\section*{Flux noise and energy resolution of the dc SQUID: a one-mode model}

A dc SQUID is a superconducting loop of inductance $L$ interrupted by two Josephson junctions. Biased above its critical current, it develops a mean voltage $V(I,\Phi)$ that depends on the bias current $I$ and the applied flux $\Phi$. We write $R_d=\partial V/\partial I$ for the dynamic resistance and $V_\Phi=\partial V/\partial\Phi$ for the transfer coefficient. If $S_V$ is the spectral density of the voltage fluctuations in the limit of zero frequency, the flux noise and the energy resolution are defined by
\begin{equation}
S_\Phi=\frac{S_V}{V_\Phi^2},\qquad \varepsilon=\frac{S_\Phi}{2L}.
\label{eq:def}
\end{equation}
All spectral densities on this page are one-sided and per hertz, so $\varepsilon$ has the unit of an action. The flux quantum is $\Phi_0=h/2e$.

We first show that the thermal noise of shunt resistors $R$ gives $\varepsilon=\gamma\,k_BTL/R$ with a dimensionless coefficient $\gamma$. We then calculate $\gamma$ in closed form just above the critical current, where a single collective coordinate carries the dynamics, and evaluate the result for a SQUID with small junction capacitance.

\subsection*{Circuit and premises}

The general statement rests on three premises.
\begin{itemize}
\item[(P1)] The loop is symmetric and the bias current is constant. Each junction has a sinusoidal current--phase relation with critical current $I_0$, in parallel with a resistance $R$ and a capacitance $C$.
\item[(P2)] The two resistors are at temperature $T$ and produce independent white noise currents $I_1$ and $I_2$, each with the Johnson--Nyquist density $4k_BT/R$. This is the classical limit $eV\ll k_BT$ for noise at the Josephson angular frequency $2\pi V/\Phi_0$.
\item[(P3)] Without noise the SQUID runs on a stable periodic orbit, with $R_d$ and $V_\Phi$ different from zero. The noise is weak and is kept to first order as a perturbation of that orbit.
\end{itemize}

Let $\varphi_1$ and $\varphi_2$ be the junction phases and $J$ the circulating current. Current conservation and flux quantisation read
\begin{equation}
\frac{\Phi_0}{2\pi}\Big(C\ddot\varphi_k+\frac{\dot\varphi_k}{R}\Big)+I_0\sin\varphi_k=\frac I2\pm J+I_k,
\qquad
\varphi_2-\varphi_1=\frac{2\pi}{\Phi_0}(\Phi+LJ),
\label{eq:circuit}
\end{equation}
with the upper sign for $k=1$. We use the mean phase $\varphi=(\varphi_1+\varphi_2)/2$, the half difference $\theta=(\varphi_2-\varphi_1)/2$ and the time $\tau=\omega_ct$ with $\omega_c=2\pi I_0R/\Phi_0$. A prime denotes $d/d\tau$. The dimensionless parameters are
\begin{equation}
i=\frac{I}{2I_0},\quad \theta_a=\frac{\pi\Phi}{\Phi_0},\quad
\beta_L=\frac{2LI_0}{\Phi_0},\quad \lambda=\frac{\pi\beta_L}{2},\quad
\beta_c=\frac{2\pi I_0R^2C}{\Phi_0}.
\end{equation}
Half the sum and half the difference of the two junction equations give
\begin{equation}
\beta_c\varphi''+\varphi'=-\frac{\partial u}{\partial\varphi}+n_+,\qquad
\beta_c\theta''+\theta'=-\frac{\partial u}{\partial\theta}+n_-,
\label{eq:motion}
\end{equation}
with the potential
\begin{equation}
u=\frac{(\theta-\theta_a)^2}{2\lambda}-\cos\varphi\cos\theta-i\varphi .
\label{eq:pot}
\end{equation}
The instantaneous voltage is $I_0R\,\varphi'$. The noise terms are $n_+=I_+/2I_0$ and $n_-=I_-/I_0$, where $I_+=I_1+I_2$ is the in-phase noise current and $I_-=(I_2-I_1)/2$ is the circulating one. Since $I_1$ and $I_2$ are independent and equally strong, $I_+$ and $I_-$ are uncorrelated, with densities
\begin{equation}
S_+=\frac{8k_BT}{R},\qquad S_-=\frac{2k_BT}{R}.
\label{eq:sources}
\end{equation}
In reduced units each of $n_+$ and $n_-$ has the correlation function $\Gamma\,\delta(\tau-\tau_1)$ between times $\tau$ and $\tau_1$, where $\Gamma=2\pi k_BT/I_0\Phi_0$.

Equations~\eqref{eq:motion} and \eqref{eq:pot} contain $n_+$ in the combination $i+n_+$, and $n_-$ in the combination $\theta_a/\lambda+n_-=(\Phi+LI_-)/LI_0$. The in-phase noise therefore acts as a change $I_+$ of the bias current, and the circulating noise acts as a change $LI_-$ of the applied flux.

\subsection*{The general statement}

Label the states on and near the periodic orbit by a phase $\psi$ that advances uniformly in the absence of noise and gains $2\pi$ whenever $\varphi$ does. The difference $\varphi-\psi$ is bounded, so its time derivative has no spectral weight at zero frequency, and the low-frequency voltage is $(\Phi_0/2\pi)\dot\psi$. By (P3) this voltage is linear in the noise currents,
\begin{equation}
\frac{\Phi_0}{2\pi}\dot\psi=V+z_+(\psi)\,I_+(t)+z_-(\psi)\,I_-(t).
\label{eq:phase}
\end{equation}
The periodic functions $z_\pm$ have the unit of a resistance. They measure how strongly a current pulse at a given point of the cycle advances the oscillation.

Their cycle averages, written $\langle\dots\rangle$, follow by taking $I_\pm$ constant. A constant $I_+$ is a change of bias and a constant $I_-$ is a change of flux, so
\begin{equation}
\langle z_+\rangle=R_d,\qquad \langle z_-\rangle=LV_\Phi .
\end{equation}
White noise multiplied by a periodic function has a white time-averaged spectrum, with its density multiplied by the mean square of that function. Hence $S_V=S_+\langle z_+^2\rangle+S_-\langle z_-^2\rangle$. Writing $\langle z_\pm^2\rangle=\langle z_\pm\rangle^2(1+m_\pm)$, we obtain
\begin{equation}
S_V=\frac{8k_BT}{R}R_d^2\,(1+m_+)+\frac{2k_BT}{R}L^2V_\Phi^2\,(1+m_-).
\label{eq:SV}
\end{equation}
By Parseval's theorem $m_\pm$ is the summed power in the harmonics of $z_\pm$ divided by the square of its mean, so $m_\pm\ge0$. The $n$th harmonic converts noise near $n$ times the Josephson frequency to zero frequency. The terms in $m_\pm$ are for that reason called mixed-down noise.

Inserting Eq.~\eqref{eq:SV} in Eq.~\eqref{eq:def} gives
\begin{equation}
\varepsilon=\gamma\,\frac{k_BTL}{R},\qquad
\gamma=1+m_-+(1+m_+)\Big(\frac{2R_d}{LV_\Phi}\Big)^2 .
\label{eq:general}
\end{equation}
The ratios $R_d/R$ and $LV_\Phi/R$ and the numbers $m_\pm$ are properties of the noise-free Eq.~\eqref{eq:motion}. Thus $R/L$ is the natural unit of $V_\Phi$, and $\gamma$ is a function of $\beta_L$, $\beta_c$, $i$ and $\theta_a$ that does not depend on temperature.

The definitions give $\beta_c/\beta_L=\pi R^2C/L$. Eliminating $R$ with this relation puts the result in a second form,
\begin{equation}
\varepsilon=\gamma\sqrt{\frac{\pi\beta_L}{\beta_c}}\;k_BT\sqrt{LC}.
\label{eq:LC}
\end{equation}
At $\beta_L=\beta_c=1$ the prefactor is $\gamma\sqrt\pi$. Setting $\gamma=9$ makes it 15.95, so the two halves of the design rule
\begin{equation}
\varepsilon\approx 9\,\frac{k_BTL}{R}\approx 16\,k_BT\sqrt{LC}
\label{eq:rule}
\end{equation}
are the same statement at that point. The argument so far leaves the value of $\gamma$ open. To find it we need the functions $z_\pm$, and the one-mode model supplies them.

\subsection*{The critical current and its soft mode}

A zero-voltage state is a minimum of $u$. As the bias rises, the minimum disappears when the Hessian of $u$ acquires a zero eigenvalue. With $p=\cos\varphi\cos\theta$ and $q=\sin\varphi\sin\theta$, the Hessian in the variables $(\varphi,\theta)$ is
\begin{equation}
H=\begin{pmatrix}p&-q\\-q&p+1/\lambda\end{pmatrix}.
\end{equation}
Write its null vector as $(1,r)$, so that $r$ is the amount of circulating motion that accompanies unit in-phase motion. The two rows give $p=rq$ and $q=r(p+1/\lambda)$, and therefore $q=r/[\lambda(1-r^2)]$. Since $\cos\varphi_1=p+q$ and $\cos\varphi_2=p-q$, the junction phases at threshold obey
\begin{equation}
\cos\varphi_1=\frac{r}{\lambda(1-r)},\qquad
\cos\varphi_2=-\frac{r}{\lambda(1+r)}.
\label{eq:cosines}
\end{equation}
Taking $\varphi_1$ as the parameter, we solve these relations for $r$ and $\varphi_2$:
\begin{equation}
r=\frac{\lambda\cos\varphi_1}{1+\lambda\cos\varphi_1},\qquad
\varphi_2=\arccos\Big(\frac{-\cos\varphi_1}{1+2\lambda\cos\varphi_1}\Big).
\label{eq:r}
\end{equation}
The conditions $\partial u/\partial\varphi=\partial u/\partial\theta=0$ then give the critical current $I_c=2I_0i_c$ and the flux that belongs to it,
\begin{equation}
i_c=\frac{\sin\varphi_1+\sin\varphi_2}{2},\qquad
\theta_a=\frac{\varphi_2-\varphi_1}{2}+\frac\lambda2\,(\sin\varphi_2-\sin\varphi_1).
\label{eq:threshold}
\end{equation}

This branch starts at $\varphi_1=\pi/2$, where the flux is zero and $i_c=1$. At $\varphi_1=-\pi/2$ it has $\theta_a=\pi/2+\lambda$, so it reaches half a flux quantum while $\cos\varphi_1$ is still positive. We follow it over the range $0<\Phi<\Phi_0/2$, in which Eq.~\eqref{eq:r} implies
\begin{equation}
0<r\le\frac{\lambda}{1+\lambda}<1 .
\label{eq:rbound}
\end{equation}
The second eigenvalue of $H$ equals its trace, $(1+r^2)/[\lambda(1-r^2)]$, and is positive. The threshold thus has one soft mode and one stiff mode.

The number $r$ also fixes the slope of the critical current. Differentiating the two equilibrium conditions along the branch gives $H\,(d\varphi,d\theta)^{\mathsf T}=(di_c,\,d\theta_a/\lambda)^{\mathsf T}$. Multiplication by $(1,r)$ from the left annihilates the left side, which leaves $di_c/d\theta_a=-r/\lambda$, or
\begin{equation}
\frac{dI_c}{d\Phi}=-\frac{2r}{L}.
\label{eq:slope}
\end{equation}

\subsection*{The one-mode model}

Move the bias and the flux away from a point of the threshold curve by small amounts $\Delta i$ and $\Delta\theta_a$, and displace $(\varphi,\theta)$ from their threshold values by $x\,(1,r)$. The junction phases then change by $(1-r)x$ and $(1+r)x$. We project Eq.~\eqref{eq:motion} on $(1,r)$ and expand the force in $x$. The linear term vanishes because $(1,r)$ is the null vector of $H$, and division by $1+r^2$ leaves
\begin{equation}
x'=\mu+ax^2+\xi ,
\label{eq:model}
\end{equation}
where
\begin{equation}
\mu=\frac{\Delta i+r\,\Delta\theta_a/\lambda}{1+r^2},\qquad
a=\frac{(1-r)^3\sin\varphi_1+(1+r)^3\sin\varphi_2}{4(1+r^2)},\qquad
\xi=\frac{n_++r\,n_-}{1+r^2}.
\label{eq:coeffs}
\end{equation}
The noise $\xi$ has the correlation function $D\,\delta(\tau-\tau_1)$ with $D=\Gamma/(1+r^2)$. Equation~\eqref{eq:r} gives $|\cos\varphi_2|<\cos\varphi_1$, hence $\sin\varphi_2>|\sin\varphi_1|$ and $a>0$.

For small positive $\mu$ the coordinate is of order $\mu^{1/2}$ and evolves on a time of order $\mu^{-1/2}$. The three deterministic terms of Eq.~\eqref{eq:model} are then of order $\mu$. The inertial term $\beta_cx''$ and the cubic force are of order $\mu^{3/2}$. So is the reaction of the stiff mode, whose displacement is of order $\mu$ and enters multiplied by $x$. Equation~\eqref{eq:model} is therefore the leading order of the SQUID equations as $\mu\to0$, at any fixed $\beta_L$.

One further premise turns this local equation into a periodic motion.
\begin{itemize}
\item[(P4)] The flux is fixed between $0$ and $\Phi_0/2$, the bias is just above $I_c$, and the SQUID is not hysteretic. By this we mean that after leaving the slow region at positive $x$, the system advances $\varphi$ by $2\pi$ in a time that stays finite as $\mu\to0$ and enters the next slow region from negative $x$.
\end{itemize}
This premise concerns the motion far from the threshold point and is assumed for the $\beta_c$ in question. Under it the fast part of the cycle takes a vanishing fraction of the period. In the model, $x$ runs from $-\infty$ to $+\infty$ and restarts at once, and each passage contributes $\Phi_0$ to the time integral of the voltage.

\subsection*{Solution in closed form}

Without noise, Eq.~\eqref{eq:model} is solved by
\begin{equation}
x=\sqrt{\frac{\mu}{a}}\,\tan\frac\psi2,\qquad \psi'=\omega=2\sqrt{a\mu}.
\label{eq:solution}
\end{equation}
The mean voltage is $V=I_0R\,\omega$. Differentiating it through $\mu$, with $\Delta i=\Delta I/2I_0$ and $\Delta\theta_a/\lambda=\Delta\Phi/LI_0$, gives
\begin{equation}
R_d=\frac{R}{2(1+r^2)}\sqrt{\frac a\mu},\qquad
V_\Phi=\frac RL\,\frac{r}{1+r^2}\sqrt{\frac a\mu}.
\label{eq:response}
\end{equation}
It follows that $LV_\Phi=2rR_d$, in agreement with the slope in Eq.~\eqref{eq:slope}.

With noise, the phase obeys $\psi'=\omega+\xi\,d\psi/dx$. Equation~\eqref{eq:solution} gives $d\psi/dx=\sqrt{a/\mu}\,(1+\cos\psi)$, and comparison with Eq.~\eqref{eq:phase} identifies
\begin{equation}
z_+=R_d\,(1+\cos\psi),\qquad z_-=LV_\Phi\,(1+\cos\psi).
\end{equation}
Both functions consist of a mean and one harmonic, so the mixed-down noise comes from the neighbourhood of the Josephson frequency itself. Since $\langle(1+\cos\psi)^2\rangle=3/2$, we have $m_+=m_-=1/2$, and Eq.~\eqref{eq:SV} becomes
\begin{equation}
S_V=\frac32\,\frac{8k_BT R_d^2+2k_BT L^2V_\Phi^2}{R}=\frac{3k_BTR}{1+r^2}\,\frac a\mu .
\label{eq:SVmodel}
\end{equation}
Both $S_V$ and $V_\Phi^2$ grow as $1/\mu$ towards the threshold. Their ratio is independent of $\mu$ and of $a$, and the energy resolution of the model is
\begin{equation}
\varepsilon=\gamma\,\frac{k_BTL}{R},\qquad \gamma=\frac32\Big(1+\frac1{r^2}\Big).
\label{eq:result}
\end{equation}
By Eq.~\eqref{eq:slope}, the coefficient can be read from the slope of the static curve $I_c(\Phi)$.

The same noise follows from counting passages, without the phase $\psi$. Let $F=\mu+ax^2$. A kick $\xi\,d\tau$ at position $x$ shortens the passage by $\xi\,d\tau/F$. The mean and the variance of the passage time $\tau_p$ are then
\begin{equation}
\bar\tau_p=\int_{-\infty}^{\infty}\frac{dx}{F}=\frac{\pi}{\sqrt{a\mu}},\qquad
\operatorname{Var}\tau_p=D\int_{-\infty}^{\infty}\frac{dx}{F^3}=\frac{3\pi D}{8\,a^{1/2}\mu^{5/2}}.
\end{equation}
Successive passages are independent, so by the renewal theorem the variance of their number grows at the rate $\operatorname{Var}\tau_p/\bar\tau_p^3$. This gives $S_V=2\Phi_0^2\,\omega_c\operatorname{Var}\tau_p/\bar\tau_p^3$, which is Eq.~\eqref{eq:SVmodel} again.

The relative variance of the period puts (P3) in quantitative form:
\begin{equation}
\sigma^2=\frac{\operatorname{Var}\tau_p}{\bar\tau_p^2}=\frac{3\Gamma a^2}{\pi(1+r^2)\,\omega^3}\ll1 .
\label{eq:sigma}
\end{equation}
Equation~\eqref{eq:result} is thus the limit in which the noise is made weak first and the threshold is approached afterwards, with $\sigma^2\ll1$ and $\omega\ll1$.

\subsection*{Comparison with the general statement}

The model has the form of Eq.~\eqref{eq:general}, with every term known. In units of $k_BTL/R$, the in-phase noise contributes $1/r^2$ directly and $1/2r^2$ by mixing, where $1/2r^2$ means half the direct term. The circulating noise contributes $1$ directly and $1/2$ by mixing. Mixed-down noise makes up one third of the total. Because $r<1$, the in-phase part exceeds the circulating part, and $\gamma>3$.

The table lists the solution of Eqs.~\eqref{eq:r} and \eqref{eq:threshold} at $\Phi=\Phi_0/4$. By Eq.~\eqref{eq:LC}, its last column is $\varepsilon$ in units of $k_BT\sqrt{LC/\beta_c}$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\beta_L$ & $i_c$ & $r$ & $\gamma$ & $\gamma\sqrt{\pi\beta_L}$\\
\hline
1/4 & 0.728 & 0.241 & 27.3 & 24.2\\
1/2 & 0.763 & 0.388 & 11.5 & 14.4\\
1 & 0.817 & 0.541 & 6.62 & 11.7\\
2 & 0.875 & 0.672 & 4.82 & 12.1\\
4 & 0.923 & 0.769 & 4.03 & 14.3\\
\hline
\end{tabular}
\end{center}

Down the table $\gamma$ falls, because the soft mode acquires a larger circulating component $r$. At fixed $L$, $C$ and $\beta_c$, however, a larger $\beta_L$ means a larger $I_0$ and a smaller $R$, which raises the noise currents. Among the five entries the last column is smallest at $\beta_L=1$.

The same competition can be expressed as a bound valid at any flux in the range. Equations~\eqref{eq:LC}, \eqref{eq:rbound} and \eqref{eq:result} give
\begin{equation}
\varepsilon\ge\frac32\sqrt{2\lambda}\,\Big(2+\frac2\lambda+\frac1{\lambda^2}\Big)\,k_BT\sqrt{\frac{LC}{\beta_c}} .
\label{eq:bound}
\end{equation}
The right side diverges for small and for large $\lambda$. Its derivative vanishes when $\lambda^2-\lambda-3/2=0$, that is at $\lambda=(1+\sqrt7)/2$ or $\beta_L=1.16$. Within the model, $\varepsilon$ is therefore at least $9.73\,k_BT\sqrt{LC/\beta_c}$.

How much does the choice of $\beta_L$ matter at fixed $T$, $L$, $C$ and $\beta_c$? The figure shows $\varepsilon$ at $\Phi=\Phi_0/4$, its in-phase and circulating parts, each including its mixed-down noise, and the bound \eqref{eq:bound}. The in-phase part rises steeply at small $\beta_L$ while the circulating part grows as $\sqrt{\beta_L}$, so the total has a broad minimum between $\beta_L=1$ and $2$, near that of the bound at $\beta_L=1.16$.

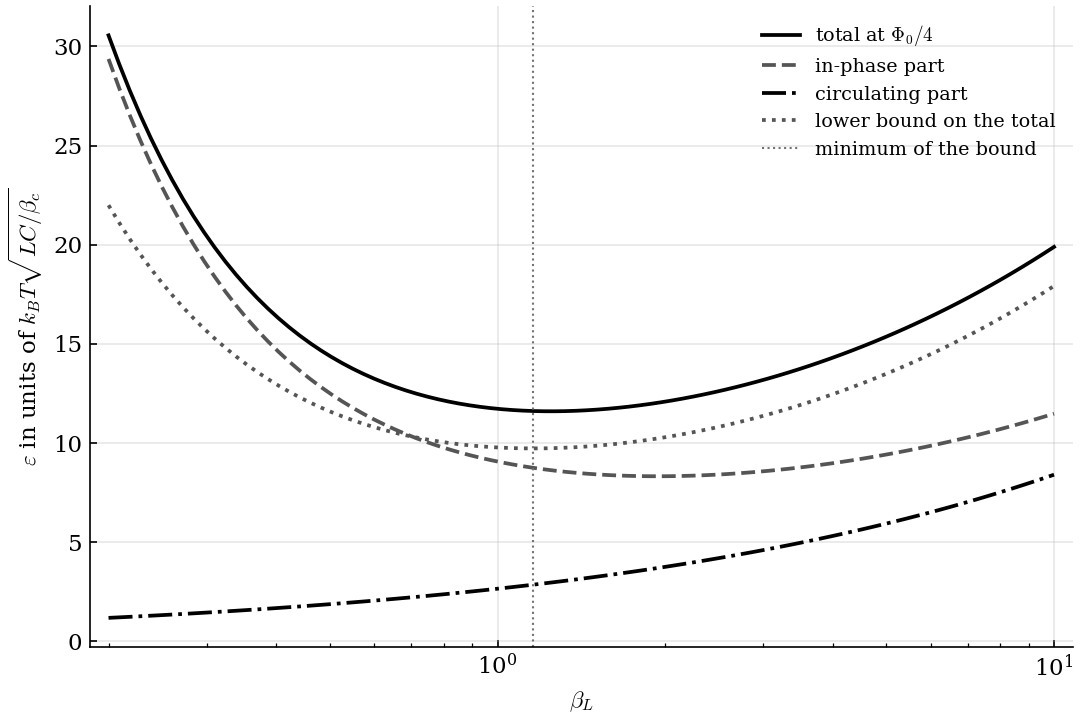

At $\beta_L=1$ and a quarter of a flux quantum, the model has $\gamma=6.62$, which is 0.74 times the coefficient in the design rule \eqref{eq:rule}. The value $\gamma=9$ corresponds to $r=1/\sqrt5$, which Eqs.~\eqref{eq:cosines} and \eqref{eq:threshold} place at $\Phi=0.148\,\Phi_0$ for the same $\beta_L$. The model thus reproduces the dependence of the rule on $T$, $L$, $R$ and $C$, and it shows that the numerical coefficient belongs to a chosen operating point.

\subsection*{Numbers for a small-capacitance SQUID}

Consider a SQUID with submicron cross-type Nb junctions of capacitance $C=40$~fF each, operated at $T=4.2$~K and $\Phi=\Phi_0/4$. As model parameters we assume $L=20$~pH, $\beta_L=1$, $\beta_c=0.5$ and a bias $\Delta i=0.03$ above threshold, and we assume that (P4) holds. The results below are those of this model circuit.

The design parameters require $I_0=\beta_L\Phi_0/2L=51.7$~$\mu$A and $R=\sqrt{\beta_cL/(\pi\beta_LC)}=8.92$~$\Omega$. The noise parameter is $\Gamma=0.0034$, the critical current is $I_c=84.5$~$\mu$A, and Eq.~\eqref{eq:coeffs} gives $a=0.702$ and $\mu=0.0232$. The three quantities that the premises treat as small are $\omega=0.26$, $\sigma^2=0.075$ and $eV/k_BT=0.33$. The leading-order formulas \eqref{eq:solution}, \eqref{eq:response}, \eqref{eq:SVmodel} and \eqref{eq:result} give the following values.

\begin{center}
\begin{tabular}{ll}
\hline
Mean voltage $V$ & 118~$\mu$V\\
Dynamic resistance $R_d$ & 19.0~$\Omega$\\
Transfer coefficient $V_\Phi$ & 2.12~mV$/\Phi_0$, or $2.30\,R/L$\\
Voltage noise $S_V^{1/2}$ & 0.191~nV$/\sqrt{\mathrm{Hz}}$\\
Flux noise $S_\Phi^{1/2}$ & 89.7~n$\Phi_0/\sqrt{\mathrm{Hz}}$\\
Energy resolution $\varepsilon$ & $8.16\,\hbar$\\
\hline
\end{tabular}
\end{center}

Of this energy resolution, $6.31\,\hbar$ comes from the in-phase noise and $1.85\,\hbar$ from the circulating noise, each including its mixed-down part. With the same $L$ and $R$, the expression $9k_BTL/R$ gives $11.1\,\hbar$. The expression $16\,k_BT\sqrt{LC}$, which presupposes the larger shunt resistance that makes $\beta_c=1$, gives $7.87\,\hbar$.

At fixed $T$, $\beta_L$, $\beta_c$ and operating point, Eqs.~\eqref{eq:def} and \eqref{eq:LC} give $\varepsilon\propto L^{1/2}C^{1/2}$ and $S_\Phi\propto L^{3/2}C^{1/2}$. Dividing the junction capacitance by four at fixed $L$ therefore doubles the shunt resistance and, as long as the premises continue to hold, halves both $\varepsilon$ and $S_\Phi$.